\section*{Self-heating and the output conductance of a multi-finger GaN cell}

A transistor whose saturated current falls with temperature, and depends on drain voltage in no other way, draws less current when a higher drain voltage heats it. We derive this negative output conductance and then change one condition at a time. At each prompt, settle on an answer before reading on.

\subsection*{Premises}

The cell has $N$ identical parallel fingers at a common drain--source voltage $V>0$. It is in steady state and in saturation, without gate current, trapping or breakdown. The current $i_j$ of finger $j$ depends on $V$ through its temperature rise $\Delta T_j$ above the heat sink, and in no other way:
\begin{equation}\label{eq:model}
i_j=i_0\,(1-a\,\Delta T_j),\qquad \Delta T_j=V\sum_{k=1}^{N}R_{jk}\,i_k .
\end{equation}
The gate voltage sets the isothermal current $i_0$. The coefficient $a>0$ and the thermal resistances $R_{jk}$ are independent of temperature and bias.

The fingers are uniform line sources of length $W$ and pitch $p$ on the insulated surface of a half-space of constant, isotropic thermal conductivity $\kappa$. A point source of power $q$ on that surface raises the temperature at distance $\ell$ by $q/(2\pi\kappa\ell)$. We define a finger's temperature as the average along a parallel line at depth $d_0$ beneath it, and add a base resistance $R_b$ that carries the heat of all fingers. Averaging along both lines gives
\begin{equation}\label{eq:Rjk}
R_{jk}=R_b+\frac{f(u_{jk})}{\pi\kappa W},\qquad
u_{jk}=\frac{\sqrt{d_0^2+(j-k)^2p^2}}{W},
\end{equation}
\begin{equation}
f(u)=\frac12\int_0^1\!\!\int_0^1\frac{dy\,dy'}{\sqrt{u^2+(y-y')^2}}
=\mathrm{arsinh}\frac1u+u-\sqrt{1+u^2}.
\end{equation}

Until the last section we take the heat sources as equal, putting $i_k=I/N$ in the sum, where $I$ is the total current. With $I_0=Ni_0$ and the mean rise $\Delta T$,
\begin{equation}\label{eq:lumped}
I=I_0(1-a\,\Delta T),\qquad \Delta T=R_{\mathrm{th}}IV,\qquad
R_{\mathrm{th}}=\frac1{N^2}\sum_{j,k}R_{jk}.
\end{equation}

\subsection*{The feedback loop}

\textbf{Predict.} Can the dissipated power $P=IV$ grow without bound as $V$ rises?

It cannot: a positive current requires $\Delta T<1/a$. Eliminating $\Delta T$ from Eq.~\eqref{eq:lumped} gives
\begin{equation}\label{eq:I}
I=\frac{I_0}{1+x},\qquad a\,\Delta T=\frac{x}{1+x},\qquad x=aR_{\mathrm{th}}I_0V .
\end{equation}
Differentiation at fixed gate voltage gives the static output conductance $g$, and the limit $V\to\infty$ gives the model's power ceiling:
\begin{equation}\label{eq:g}
g=\frac{dI}{dV}=-aR_{\mathrm{th}}I^2,\qquad
P=\frac{P_\infty\,x}{1+x}\;\to\;P_\infty=\frac1{aR_{\mathrm{th}}}.
\end{equation}
If $V$, $I_0$ and $R_{\mathrm{th}}$ are multiplied by factors $v$, $s$ and $r$, the new (primed) values obey
\begin{equation}\label{eq:ratio}
\frac{I'}{I}=\frac{s\,(1+x)}{1+rsv\,x},\qquad
\frac{g'}{g}=r\left(\frac{I'}{I}\right)^2 .
\end{equation}

For the reference cell we assume $N=8$, $W=100$~$\mu$m, $p=20$~$\mu$m, $d_0=0.5$~$\mu$m, $R_b=10$~K/W, $i_0=30$~mA and $a=0.002$~K$^{-1}$, so all results are the model's. For $\kappa$ we use the compiled lattice conductivity of GaN at 300~K, 210~W/(m\,K) (Toher 2017). Then $R_{\mathrm{th}}=31.1$~K/W. At $V=20$~V we find $x=0.299$, $I=185$~mA and $g=-2.13$~mS. Each change below starts from this cell.

\subsection*{Change 1: double the drain voltage}

\textbf{Predict.} The cell gets hotter. Does the output curve get steeper?

The current falls, but by less than half, because a lower current requires a higher temperature and hence a higher power. Since $g\propto I^2$ at fixed $aR_{\mathrm{th}}$, the curve flattens, with $g'/g$ between $1/4$ and $1$.

Equation~\eqref{eq:ratio} with $v=2$ gives $I'/I=0.813$ and $g'/g=0.661$. The power rises by a factor of 1.63, and its ceiling is unchanged.

\subsection*{Change 2: double the isothermal current}

\textbf{Predict.} The gate voltage is raised to double $I_0$. Is the cell hotter than after Change~1?

The temperature depends on $I_0$ and $V$ through their product, so it is the same as after Change~1. The current rises, but the extra heating keeps it from doubling. The curve therefore steepens, with $g'/g$ between $1$ and $4$.

With $s=2$ we obtain $I'/I=1.63$ and $g'/g=2.64$. At equal power and temperature, this cell has four times the conductance found in Change~1.

\subsection*{Change 3: remove the base resistance}

\textbf{Predict.} Does better cooling flatten the curve at every voltage?

Setting $R_b=0$ lowers $R_{\mathrm{th}}$ by $R_b$ and raises the current. The factors $R_{\mathrm{th}}$ and $I^2$ in $g$ thus compete. For small $x$ the current stays near $I_0$ and $|g|\propto R_{\mathrm{th}}$. For large $x$ it approaches $P_\infty/V$ and $|g|\propto1/R_{\mathrm{th}}$. The effect must change sign in between. Equation~\eqref{eq:ratio} with $s=v=1$ locates the reversal:
\begin{equation}\label{eq:sign}
\frac{g'}{g}-1=\frac{(r-1)(1-rx^2)}{(1+rx)^2}.
\end{equation}

Here $r=0.679$ and $rx^2<1$, so the curve flattens: $g'/g=0.792$, while $I'/I=1.08$. The two slopes are equal where $rx^2=1$, at
\begin{equation}
V_\times=\frac{1}{aI_0R_{\mathrm{th}}\sqrt r}=81.2~\mathrm{V}.
\end{equation}
Above this voltage the better-cooled model cell has the steeper curve.

The two curves of $-g$ against $V$ cross at $V_\times$: the cell without base resistance starts lower, by the factor $r$, but falls off later and ends above the reference cell. Both follow from Eqs.~\eqref{eq:I} and \eqref{eq:g} with $I_0=240$~mA and $a=0.002$~K$^{-1}$, and they differ only in $R_{\mathrm{th}}$, which is 31.1~K/W for the reference cell and 21.1~K/W for $R_b=0$.

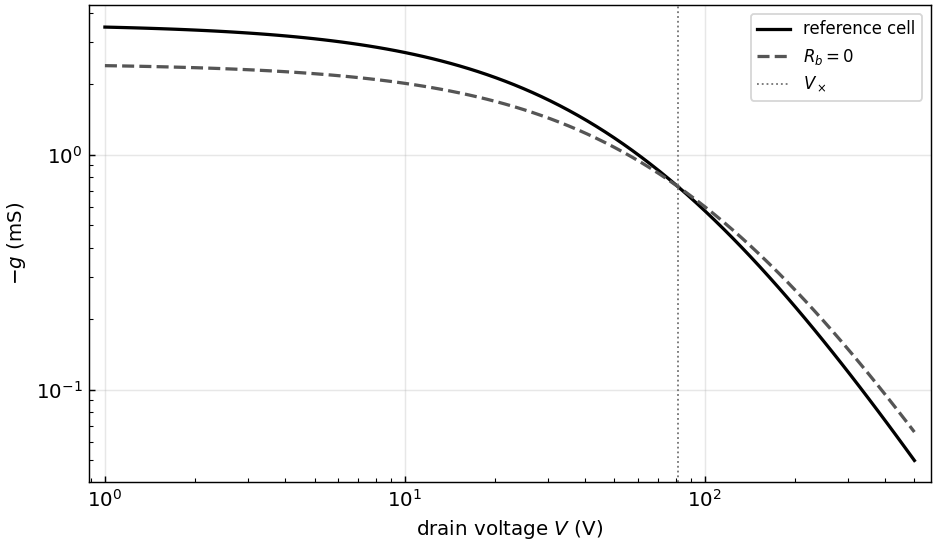

\subsection*{Change 4: halve the pitch}

\textbf{Predict.} The fingers are twice as close. Does $R_{\mathrm{th}}$ double?

The response of the coupling to distance follows from
\begin{equation}
-u\,\frac{df}{du}=\sqrt{1+u^2}-u ,
\end{equation}
which lies between $0$ and $1$. Halving $p$ leaves the diagonal entries unchanged and divides every other $u_{jk}$ by less than two. Each of those $N(N-1)$ values of $f$ therefore rises by less than $\ln2$, and
\begin{equation}
0<R_{\mathrm{th}}'-R_{\mathrm{th}}<\frac{N-1}{N}\,\frac{\ln2}{\pi\kappa W}=9.19~\mathrm{K/W}.
\end{equation}
Thus $1<r<1.30$, and $rx^2<1$ still holds. By Eq.~\eqref{eq:sign} the curve steepens, but by a factor smaller than $r$, because the current falls.

Summing Eq.~\eqref{eq:Rjk} gives an increase of 6.27~K/W, so $r=1.20$, $I'/I=0.956$ and $g'/g=1.10$.

\subsection*{Change 5: double the number of fingers}

\textbf{Predict.} With $p$, $i_0$ and $R_b$ unchanged, do $I$, $g$ and $P_\infty$ all double?

They would for two thermally separate copies of the cell, for which $s=2$ and $r=1/2$. In one row on one base, positive entries $R_{jk}$ link the two halves, so $r>1/2$. By Eq.~\eqref{eq:ratio} the large cell acts like two separate reference cells, each with its thermal resistance multiplied by $2r>1$. Current and power ceiling therefore less than double. By Eq.~\eqref{eq:sign}, the conductance more than doubles provided $2rx^2<1$.

The sum gives $r=0.751$, which meets this condition. We find $I'/I=1.79$, $P_\infty'/P_\infty=1.33$ and $g'/g=2.41$.

\subsection*{Releasing the equal heat sources}

\textbf{Predict.} Which fingers run hottest, and can unequal sharing make $g$ positive?

An edge finger lies farther from the others than a central finger does. Its row of $R_{jk}$ has a smaller sum, so we expect it to be cooler. To check, let $\mathbf e$ be a column of ones and $\mathbf 1$ the unit matrix, and write Eq.~\eqref{eq:model} as
\begin{equation}
\mathbf M\,\mathbf i=i_0\,\mathbf e,\qquad \mathbf M=\mathbf 1+a\,i_0V\,\mathbf R .
\end{equation}
The matrix $\mathbf R$ is symmetric, and diagonalisation gives positive eigenvalues for every cell above, so $\mathbf M$ is invertible. Differentiation gives $\mathbf M\,d\mathbf i/dV=-a\,i_0\mathbf R\,\mathbf i$. Symmetry gives $i_0\,\mathbf e^{\mathsf T}\mathbf M^{-1}=\mathbf i^{\mathsf T}$, and so
\begin{equation}\label{eq:gm}
g_{\mathrm{m}}=\mathbf e^{\mathsf T}\frac{d\mathbf i}{dV}=-a\,\mathbf i^{\mathsf T}\mathbf R\,\mathbf i<0 .
\end{equation}
For equal currents this reduces to the conductance in Eq.~\eqref{eq:g}. In the reference cell an edge finger rises by 107~K and a central finger by 120~K.

The table collects the results of Eqs.~\eqref{eq:I} and \eqref{eq:g}, with Eq.~\eqref{eq:gm} in the last column.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $I$ (mA) & $\Delta T$ (K) & $P_\infty$ (W) & $-g$ (mS) & $-g_{\mathrm{m}}$ (mS)\\
\hline
Reference & 185 & 115 & 16.1 & 2.126 & 2.125\\
$V$ doubled & 150 & 187 & 16.1 & 1.405 & 1.403\\
$I_0$ doubled & 300 & 187 & 16.1 & 5.620 & 5.614\\
$R_b=0$ & 199 & 84.4 & 23.6 & 1.683 & 1.681\\
$p$ halved & 177 & 132 & 13.4 & 2.333 & 2.331\\
$N$ doubled & 331 & 155 & 21.4 & 5.133 & 5.127\\
\hline
\end{tabular}
\end{center}

The largest relative difference between $g$ and $g_{\mathrm{m}}$ in these six cases is 0.14\,\%, and each of the five predicted changes of slope keeps its sign when the fingers share the current unequally.